# When does a polishing pad count as a half-space?

An elastic half-space pressed with pressure $P_0$ on a frictionless rigid flat sags into an isolated long trench of width $w$ by $P_0w/E^*$ at the centre. Here $E^*=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson's ratio $\nu$. The pad therefore touches a floor of depth $h$ at the critical width

$$w_0=\frac{E^*h}{P_0}. \tag{1}$$

We drop one assumption, the infinite thickness of the pad, and derive the first correction to Eq. (1). At each prompt, settle on an answer before reading on.

## The model

The pad is a smooth, homogeneous, isotropic, linearly elastic layer of thickness $t$, at rest and in plane strain. Its back, $z=0$, slides without friction on a rigid platen. Its face, $z=t$, presses on the rigid, frictionless wafer. The trench occupies $|x|<a$, with $a=w/2$, and the slurry in it carries no pressure.

Without a trench, the layer is free to spread along $x$, carries the uniform pressure $P_0$ and is compressed by $\Delta=P_0t/E^*$. Measure displacements and stresses from this state, holding the platen fixed and counting tension as positive. Let $\delta(x)$ be the displacement of the face into the trench, and let $q(x)=P_0-p(x)$, where $p$ is the contact pressure. Until the floor is touched,

$$q=P_0\quad(|x|<a),\qquad \delta=0\quad(|x|>a). \tag{2}$$

> **Predict.** Must the thickness be large compared with the depth of the trench, or with its width?

With its width. The depth appears nowhere in conditions (2), so the sag can depend on the thickness through $t/w$ but not through $t/h$.

## Where the thickness enters

Consider one ripple of wavenumber $k>0$, and write $s=kt$. The stresses follow from a biharmonic Airy function $\phi$ as $\sigma_{xx}=\phi_{zz}$, $\sigma_{zz}=\phi_{xx}$ and $\sigma_{xz}=-\phi_{xz}$, where subscripts on $\phi$ denote derivatives. A function even in $z$ gives zero shear and zero normal displacement at the platen. The combination that also has zero shear at the face is

$$\phi=B\cos kx\,\bigl[kz\sinh kz-(1+s\coth s)\cosh kz\bigr],$$

with amplitude $B$. Its normal stress at the face is

$$q=Bk^2\left(\cosh s+\frac{s}{\sinh s}\right)\cos kx .$$

Hooke's law in plane strain reads $E^*\,\partial u_z/\partial z=\sigma_{zz}-\nu\sigma_{xx}/(1-\nu)$, with $u_z$ the normal displacement. Integrate it across the layer. The $\sigma_{xx}$ term drops out because $\phi_z$ vanishes on both surfaces, leaving

$$\delta=\frac{2Bk\sinh s}{E^*}\cos kx .$$

The stiffness of the face against this ripple is therefore

$$\frac{q}{\delta}=\frac{E^*k}{2}\,G(kt),\qquad G(s)=\coth s+\frac{s}{\sinh^2 s}.$$

The sag is even in $x$, so it is a superposition of such ripples with the transform $\hat\delta(k)=\int_{-a}^{a}\delta(x)\cos kx\,dx$:

$$q(x)=\frac{E^*}{2\pi}\int_0^\infty k\,G(kt)\,\hat\delta(k)\cos kx\,dk. \tag{3}$$

The thickness enters through $G$ alone. Since $G\to1$ as $s\to\infty$, **the half-space assumption is the replacement of $G$ by 1 in Eq. (3).**

## Recovering the half-space result

Set $G=1$ and try an elliptical profile with central sag $D$:

$$\delta=D\sqrt{1-x^2/a^2},\qquad \hat\delta=\frac{\pi D\,J_1(ka)}{k},$$

where $J_1$ is the Bessel function of order one. The Weber–Schafheitlin integral $\int_0^\infty J_1(ka)\cos kx\,dk$ equals $1/a$ for $|x|<a$ and $\bigl(1-|x|/\sqrt{x^2-a^2}\bigr)/a$ for $|x|>a$. Over the trench, Eq. (3) then gives the uniform value $q=E^*D/w$. Conditions (2) are met with $D=P_0w/E^*$, and setting $D=h$ gives Eq. (1).

> **Predict.** Does a finite thickness raise or lower the critical width?

It raises it. Because $\coth s>1$ and the second term of $G$ is positive, the layer is stiffer than the half-space against every ripple. The calculation below shows that the central sag falls, so a wider trench is needed to reach the same depth.

## The first correction

Write $G=1+(G-1)$. The second part adds to $q$ the term

$$q_1(x)=\frac{E^*}{2\pi}\int_0^\infty k\,[G(kt)-1]\,\hat\delta(k)\cos kx\,dk .$$

> **Predict.** The difference $G-1$ decays exponentially at large $kt$. Is $q_1$ then exponentially small when $t\gg w$?

No. A localised bulge contains ripples of arbitrarily long wavelength: as $k\to0$, its transform tends to the cross-sectional area of the bulge, $S=\pi Dw/4$. Ripples with $k$ of order $1/t$ feel the platen however thick the pad is.

The exponential decay confines the integral to these small wavenumbers. Over the trench, $\hat\delta(k)\cos kx=S\,[1+O(k^2w^2)]$, so that

$$q_1=\frac{E^*S}{2\pi t^2}\int_0^\infty s\,[G(s)-1]\,ds,$$

with a relative error of order $w^2/t^2$.

The integral has two parts. Expanding $\coth s-1=2\sum_{n\ge1}e^{-2ns}$ gives

$$\int_0^\infty s(\coth s-1)\,ds=\sum_{n\ge1}\frac{1}{2n^2}=\frac{\pi^2}{12}.$$

An integration by parts shows that $\int_0^\infty s^2\,ds/\sinh^2s$ is twice this. The sum is $\pi^2/4$, and hence

$$q_1=\eta\,\frac{E^*D}{w},\qquad \eta=\frac{\pi^2}{32}\left(\frac{w}{t}\right)^2 .$$

> **Predict.** Does this extra term change the shape of the bulge?

Not at this order. It is independent of $x$, as is the half-space term, so the ellipse still satisfies conditions (2), now with $P_0=(1+\eta)E^*D/w$. The central sag is

$$D=\frac{P_0w}{E^*}\,\frac{1}{1+\eta}, \tag{4}$$

with a relative error of order $w^4/t^4$.

The pad also stays in contact beside the trench, as conditions (2) require. There the half-space part of $q$ is negative, while $|\hat\delta\cos kx|\le S$ bounds $|q_1|$ by $\eta P_0/(1+\eta)$. Thus $q<P_0$ and $p>0$.

Setting $D=h$ in Eq. (4) gives $w_c=w_0(1+\eta)$ for the corrected critical width. To first order, $\eta$ may be evaluated at $w_0$:

$$w_c=w_0\left[1+\eta_0+O(\eta_0^2)\right],\qquad \eta_0=\frac{\pi^2}{32}\left(\frac{E^*h}{P_0t}\right)^2 . \tag{5}$$

This expansion holds for the layer with a sliding back when $\eta_0\ll1$.

## How large is it?

Take a wet pad softened to $E$ = 100 MPa over a trench of depth $h$ = 300 nm. The assumed parameters of the model are $\nu$ = 0.4, $P_0$ = 30 kPa and $t$ = 2 mm. They give $E^*$ = 119 MPa.

> **Predict.** The ratio $h/t$ is 1.5 × 10⁻⁴. Will the correction be below one per cent?

It will not. Equation (1) multiplies the depth by $E^*/P_0$, giving $w_0$ = 1.19 mm and $w_0/t$ = 0.595. Then $\eta_0$ = 0.109: the first correction raises the model's critical width by 10.9%, or 130 µm.

To check the truncation, keep the full $G$ in Eq. (3) and solve conditions (2) by Galerkin's method, with the two trial functions $\sqrt{1-x^2/a^2}$ and $x^2\sqrt{1-x^2/a^2}$.

| Treatment | Central sag at $w=w_0$ (nm) | Critical width (mm) |
|---|---|---|
| Half-space, Eq. (1) | 300.0 | 1.19 |
| First correction, Eqs. (4) and (5) | 270.4 | 1.32 |
| Galerkin solution with the full $G$ | 271.2 | 1.35 |

The Galerkin width exceeds $w_0$ by 13.6%, and the first correction supplies 80% of that shift. At the width where a half-space would just touch, the layer still clears the floor by about 29 nm.

For a trench just 300 nm wide, by contrast, $\eta$ is 6.9 × 10⁻⁹ and the sag is 0.076 nm. The thickness is negligible for that trench, but the pad comes nowhere near its floor.

> **Predict.** If the pad softens further, does the half-space formula become better or worse?

Better. Halving $E$ at fixed $\nu$, $P_0$ and $t$ halves $w_0$ and divides $\eta_0$ by four. Since $w_0/t=h/\Delta$, the correction can also be written

$$\eta_0=\frac{\pi^2}{32}\left(\frac{h}{\Delta}\right)^2 .$$

The pad thus counts as a half-space at touchdown when the trench depth is small compared with the uniform compression of the pad. In the model above, $\Delta$ = 504 nm is less than twice the depth, and bringing $\eta_0$ down to 1% would take a thickness of 6.6 mm.

The half-space sag is compared below with Eq. (4) and the Galerkin solution as the thickness varies, at the fixed width $w_0$ = 1.19 mm, with $E^*$ = 119 MPa and $P_0$ = 30 kPa. A thick layer approaches the half-space value $h$ = 300 nm from below, while a thinner one stops increasingly short of the floor. Equation (4) follows the Galerkin curve closely down to the 2 mm of our pad and slightly underestimates the sag of thinner layers.

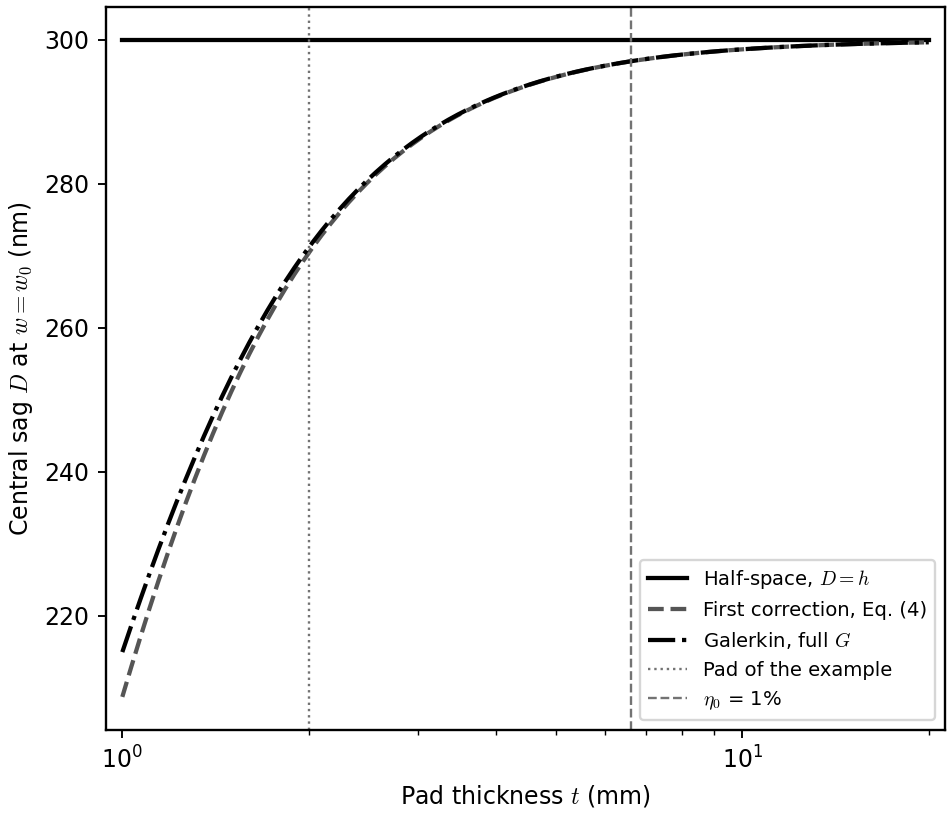

